# Choosing a hole barrier when the interface dipole is unknown

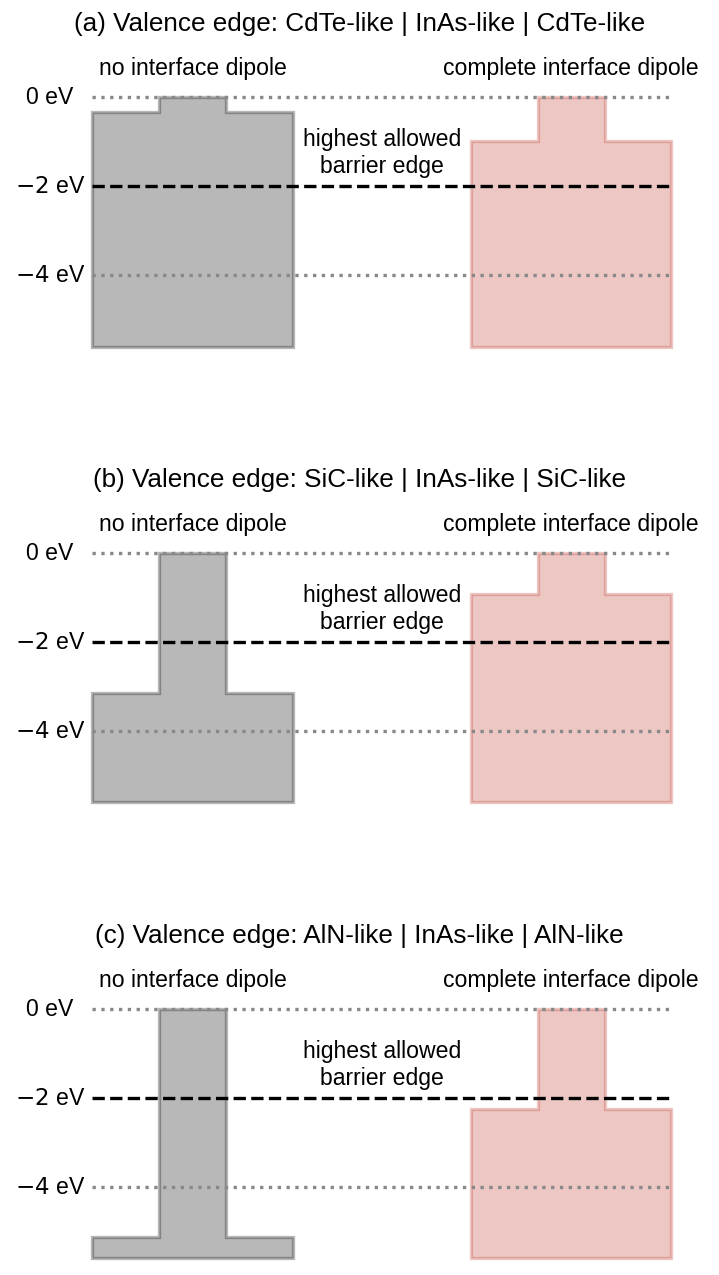

An InAs-like layer is to confine holes behind a valence-band step of at least 2 eV. The barrier's valence edge, the shoulder on either side of the central column, must therefore lie on or below the dashed line. The band edges come from a bond-orbital model of tetrahedral compounds with universal couplings.

The step depends on the charge transferred at the interface. The grey profiles compare the bulk edges on a common energy scale, with no interface dipole. In the pink profiles, the dipole has brought the mean hybrid energies of the two materials into line. It shifts all levels of the barrier rigidly relative to the well, so its effect on the step has a sign: the shoulder sinks if the barrier's mean hybrid energy starts above that of the well, and rises if it starts below. Comparing grey with pink in each panel shows which case applies.

For a dipole of unknown strength between these limits, choose the barrier whose shoulders meet the specification in both profiles. Only one of the three does.

The SiC-like barrier is a conditional choice. Its shoulder moves from about −3.1 eV to −0.9 eV. If a fraction $f$ of the full dipole shift develops, the specification requires

$$-3.1 + 2.2f \le -2, \qquad f \le 0.5.$$

This barrier is thus acceptable only if no more than about half of the shift occurs. A large step without a dipole is not enough; the step must also survive the shift.

The barrier that passes in both limits has a safety margin set by its pink shoulder, only about a quarter of an electronvolt below the dashed line. The model omits cation d levels, which can reorder the valence edges of some real compounds. For an actual device, that margin makes the材料 a first candidate whose offset still has to be checked.

Cost: a run of the calculation behind this took under 0.01 s of wall time on one thread of Intel Xeon at 2.3 GHz. The host was shared, so the time is rough.
